# Positive-term series for $W$ and $X$: two derivations

## Definitions and claim

I take $x,y,z,w$ as electron radii in bohr and the exponents in inverse bohr, so every quantity below is a pure number. The functions are integrals over ordered radii:

$$W(f,g,h;a,b,c)=\int_0^\infty\! dz\,z^h e^{-cz}\int_0^z\! dy\,y^g e^{-by}\int_0^y\! dx\,x^f e^{-ax},$$

$$X(f,g,h,l;a,b,c,d)=\int_0^\infty\! dw\,w^l e^{-dw}\int_0^w\! dz\,z^h e^{-cz}\int_0^z\! dy\,y^g e^{-by}\int_0^y\! dx\,x^f e^{-ax}.$$

The indexes are integers and the exponents $a,b,c,d$ are positive. For $W$ I require $f\ge0$, $f+g\ge-1$ and $f+g+h\ge-2$. For $X$ I require in addition $f+g+h+l\ge-3$.

I write $s=a+b+c$, $N=f+g+h+2$ and $\xi=(a+b)/s$, so that $N\ge0$ and $0<\xi<1$. With $(\beta)_q=\beta(\beta+1)\cdots(\beta+q-1)$ and $(\beta)_0=1$, the hypergeometric function needed here is

$${}_2F_1(1,\beta;\gamma;\xi)=\sum_{q\ge0}\frac{(\beta)_q}{(\gamma)_q}\,\xi^q ,$$

because $(1)_q=q!$ cancels the factorial in the general definition.

The claim is

$$W=\frac{f!}{s^{f+g+h+3}}\sum_{p\ge0}\frac{(f+g+h+p+2)!}{(f+1+p)!\,(f+g+2+p)}\left(\frac as\right)^p{}_2F_1(1,f+g+h+p+3;f+g+p+3;\xi),\tag{1}$$

$$X(f,g,h,l;a,b,c,d)=\sum_{p\ge1}\frac{a^{p-1}f!}{(f+p)!}\,W(f+g+p,h,l;a+b,c,d).\tag{2}$$

Every term of both series is positive.

## Route 1: integration by parts, layer by layer

**The basic layer.** For an integer $k\ge0$ and $\lambda>0$, let

$$J_k(t;\lambda)=\int_0^t x^k e^{-\lambda x}\,dx .$$

I integrate $x^k$ and differentiate the exponential:

$$J_k=\frac{t^{k+1}e^{-\lambda t}+\lambda J_{k+1}}{k+1}.$$

Using this $P$ times gives

$$J_k=e^{-\lambda t}\sum_{p=0}^{P-1}\frac{k!\,\lambda^p t^{k+1+p}}{(k+1+p)!}+\frac{k!\,\lambda^P}{(k+P)!}J_{k+P}.$$

Since $e^{-\lambda x}\le1$, the last term is at most $k!\,\lambda^P t^{k+P+1}/(k+P+1)!$. This tends to zero as $P\to\infty$ at fixed $t$, because a factorial outgrows a power. Hence

$$J_k(t;\lambda)=e^{-\lambda t}\sum_{p\ge0}\frac{k!\,\lambda^p}{(k+1+p)!}\,t^{k+1+p}.\tag{3}$$

**The $x$ layer.** I put $k=f$, $\lambda=a$, $t=y$ in (3) and insert it into $W$. All terms are non-negative, so Tonelli's theorem lets me integrate term by term:

$$W=\sum_{p\ge0}\frac{f!\,a^p}{(f+1+p)!}\,V(f+g+1+p,h;a+b,c),\tag{4}$$

$$V(m,n;\alpha,\beta)=\int_0^\infty dz\,z^n e^{-\beta z}J_m(z;\alpha).$$

The factor $e^{-ay}$ from (3) has joined $e^{-by}$, which explains the exponent $a+b$. The index $m=f+g+1+p$ is non-negative because $f+g\ge-1$.

**The $y$ layer.** Equation (3) applies again, now with $k=m$ and $\lambda=\alpha$. The remaining $z$ integral is $\int_0^\infty z^M e^{-\sigma z}dz=M!/\sigma^{M+1}$ with $M=m+n+1+q$ and $\sigma=\alpha+\beta$:

$$V(m,n;\alpha,\beta)=\sum_{q\ge0}\frac{m!\,\alpha^q}{(m+1+q)!}\,\frac{(m+n+1+q)!}{(\alpha+\beta)^{m+n+2+q}} .$$

I take out the $q=0$ term and use

$$(m+1+q)!=(m+1)!\,(m+2)_q,\qquad (m+n+1+q)!=(m+n+1)!\,(m+n+2)_q .$$

The result is

$$V(m,n;\alpha,\beta)=\frac{(m+n+1)!}{(m+1)(\alpha+\beta)^{m+n+2}}\;{}_2F_1\!\left(1,m+n+2;m+2;\frac{\alpha}{\alpha+\beta}\right).\tag{5}$$

In (4) I need $m=f+g+1+p$, $n=h$, $\alpha=a+b$ and $\beta=c$. Then $\alpha+\beta=s$, $m+1=f+g+2+p$ and $m+n+1=f+g+h+p+2$. Substituting (5) into (4) gives (1).

**The function $X$.** I apply (3) to the $x$ layer of $X$ and rename $p\to p-1$, so the sum starts at 1:

$$J_f(y;a)=e^{-ay}\sum_{p\ge1}\frac{f!\,a^{p-1}}{(f+p)!}\,y^{f+p}.$$

What remains in each term is a three-layer integral. Its innermost variable $y$ carries the power $f+g+p$ and the exponent $a+b$, followed by $(h,c)$ and $(l,d)$. That is $W(f+g+p,h,l;a+b,c,d)$, and Tonelli's theorem yields (2). Since $p\ge1$, the indexes of this $W$ satisfy $f+g+p\ge0$, $f+g+p+h\ge-1$ and $f+g+p+h+l\ge-2$, so (1) covers every term.

## Route 2: one scale, several ratios

I start again from the definitions and use none of (3)–(5).

**Separating the scale.** The region $0<x<y<z$ is mapped to itself when all radii are multiplied by a common factor. I therefore set

$$z=r,\qquad y=ru,\qquad x=ruv,\qquad 0<u,v<1,\qquad dx\,dy\,dz=r^2u\,dr\,du\,dv .$$

The powers collect to $r^{N}u^{f+g+1}v^f$, and the exponential becomes $e^{-r(c+bu+auv)}$. The $r$ integral is a factorial integral:

$$W=N!\int_0^1\!\!\int_0^1\frac{v^f\,u^{f+g+1}}{(c+bu+auv)^{N+1}}\,du\,dv.\tag{6}$$

**Expanding around the corner $u=v=1$.** The denominator equals $s$ at that corner, and

$$c+bu+auv=s-A,\qquad A=(a+b)(1-u)+au(1-v).$$

Both parts of $A$ are non-negative, and $s-A\ge c>0$, so $0\le A/s<1$. The negative binomial series and the binomial theorem for $A^{p+q}$ give

$$\frac{N!}{(s-A)^{N+1}}=\sum_{p,q\ge0}\frac{(N+p+q)!}{p!\,q!}\,\frac{[au(1-v)]^p\,[(a+b)(1-u)]^q}{s^{N+1+p+q}} .$$

**Beta integrals.** The terms are non-negative, so I integrate them one at a time:

$$\int_0^1 v^f(1-v)^p\,dv=\frac{f!\,p!}{(f+p+1)!},$$

$$\int_0^1 u^{f+g+1+p}(1-u)^q\,du=\frac{(f+g+1+p)!\,q!}{(f+g+2+p+q)!} .$$

The factors $p!$ and $q!$ cancel:

$$W=\frac{f!}{s^{N+1}}\sum_{p\ge0}\frac{(a/s)^p}{(f+1+p)!}\sum_{q\ge0}\frac{(N+p+q)!\,(f+g+1+p)!}{(f+g+2+p+q)!}\,\xi^q .$$

The $q=0$ term of the inner sum is $(N+p)!/(f+g+2+p)$. Relative to it, term $q$ is $(N+p+1)_q\,\xi^q/(f+g+p+3)_q$. The inner sum is therefore

$$\frac{(N+p)!}{f+g+2+p}\;{}_2F_1(1,N+p+1;f+g+p+3;\xi),$$

and $N=f+g+h+2$ turns the result into (1).

**The function $X$.** I set $w=r$, $z=rt$, $y=rtu$, $x=rtuv$, with Jacobian $r^3t^2u$, and write $M=f+g+h+l+3\ge0$. The $r$ integral gives

$$X=M!\int_0^1\!\!\int_0^1\!\!\int_0^1\frac{v^f\,u^{f+g+1}\,t^{f+g+h+2}}{[E-atu(1-v)]^{M+1}}\,dt\,du\,dv,\qquad E=d+ct+(a+b)tu .$$

The bracket is at least $d>0$, so I may expand in $atu(1-v)/E<1$. The $v$ integral is the first Beta integral above, with $k$ in place of $p$:

$$X=\sum_{k\ge0}\frac{f!\,a^k}{(f+k+1)!}\;(M+k)!\int_0^1\!\!\int_0^1\frac{u^{f+g+1+k}\,t^{f+g+h+2+k}}{E^{M+k+1}}\,dt\,du .$$

I compare this with (6), letting $t$ play the part of $u$ there and $u$ the part of $v$. The factor $(M+k)!$ times the double integral is $W(f+g+k+1,h,l;a+b,c,d)$. Setting $p=k+1$ gives (2).

## Worked case: $W(1,0,-1)$ with unit exponents

Here $s=3$, $a/s=1/3$ and $\xi=2/3$. The factorials in (1) cancel, leaving $W=\sum_p T_p$ with

$$T_p=\frac{1}{3^{p+3}(p+3)}\,{}_2F_1\!\left(1,p+3;p+4;\tfrac23\right)=\frac1{3^{p+3}}\sum_{q\ge0}\frac{(2/3)^q}{p+q+3}.$$

I collect terms with $p+q=n$. Since $\sum_{p=0}^n 2^{n-p}=2^{n+1}-1$,

$$W=\frac1{27}\sum_{n\ge0}\frac{2(2/3)^n-(1/3)^n}{n+3}.$$

With $\sum_{n\ge0}\zeta^n/(n+3)=\zeta^{-3}\left[-\ln(1-\zeta)-\zeta-\zeta^2/2\right]$ this becomes

$$W(1,0,-1;1,1,1)=\ln2-\tfrac34\ln3+\tfrac16 .$$

The value is 0.035854631. Numerical quadrature of the defining integral gives 0.035854631.

The inner sum in $T_p$ decreases with $p$, so $T_{p+1}<T_p/3$. After $P$ terms the missing part is thus positive and smaller than $T_{P-1}(1/3+1/9+\dots)=T_{P-1}/2$.

| Terms $P$ | Partial sum | Missing part | Bound $T_{P-1}/2$ |
|---|---|---|---|
| 2 | 0.033150298 | 0.00270 | 0.00347 |
| 4 | 0.035625115 | 2.30 × 10⁻⁴ | 2.75 × 10⁻⁴ |
| 8 | 0.035852692 | 1.94 × 10⁻⁶ | 2.19 × 10⁻⁶ |

Equal exponents cannot reveal an interchange of $a$, $b$ and $c$. I therefore also evaluate $W(2,0,1)$ at $a=$ 0.7, $b=$ 1.1, $c=$ 1.6: series (1) gives 0.0221178 and quadrature gives 0.0221178.

The curves draw together as $a$ grows, so extra terms of (1) gain much less accuracy at large $a$ than at small $a$. Plotted is the fraction of $W(2,0,1)$ still missing after $P$ terms of the sum over $p$, with $b=$ 1.1 and $c=$ 1.6 held fixed.

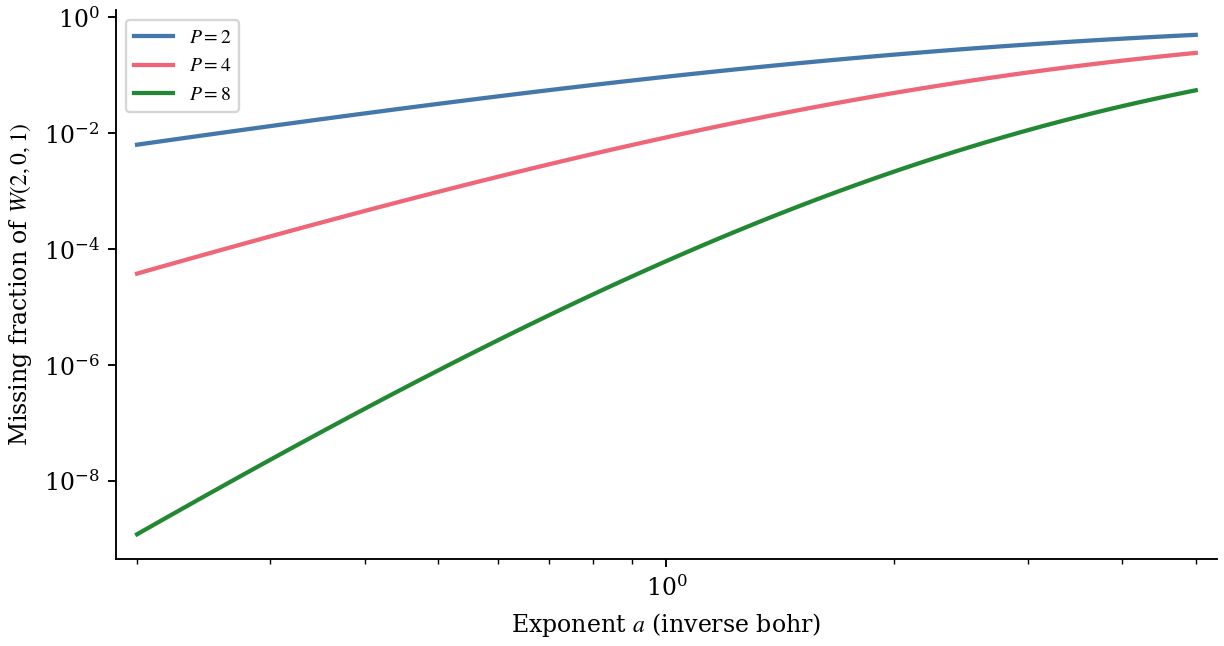

For (2) I take $X(1,0,0,1)$ with unit exponents. Inserting (1) and writing $q$ for its summation index, I collect $p+q=n$:

$$X=\frac1{4^5}\sum_{n\ge1}\frac{n+4}{2^n}\left(1-\frac1{2^n}\right){}_2F_1\!\left(1,n+5;n+4;\tfrac34\right).$$

The definition of ${}_2F_1$ gives $4+12/(n+4)$ for the last factor. Hence

$$X=\frac1{256}\sum_{n\ge1}(n+7)\left(2^{-n}-4^{-n}\right)=\frac{7}{288}.$$

Quadrature of the definition gives 0.0243056, and the fraction is 0.0243056.

## What each route assumes

Both routes use integer indexes within the stated inequalities, positive exponents, and Tonelli's theorem for non-negative terms.

**Route 1** assumes that each layer can be integrated by parts from zero.

- $f\ge0$ makes the $x$ layer start with a non-negative power.
- $f+g\ge-1$ does the same for the $y$ layer.
- $f+g+h\ge-2$ makes the final $z$ integrals converge at the origin.
- The remainder vanishes at fixed radius because a factorial outgrows a power. No change of variables is needed.

**Route 2** assumes that the ordered region is invariant under a common scaling.

- $N\ge0$ makes the scale integral a factorial.
- $f\ge0$ and $f+g\ge-1$ make the two Beta integrals converge.
- $c>0$ for $W$, and $d>0$ for $X$, keep the denominator positive, which secures the binomial expansion. No recurrence or remainder estimate is needed.

For $X$, the condition $f+g+h+l\ge-3$ serves the outermost radial integral in Route 1 and the scale integral in Route 2.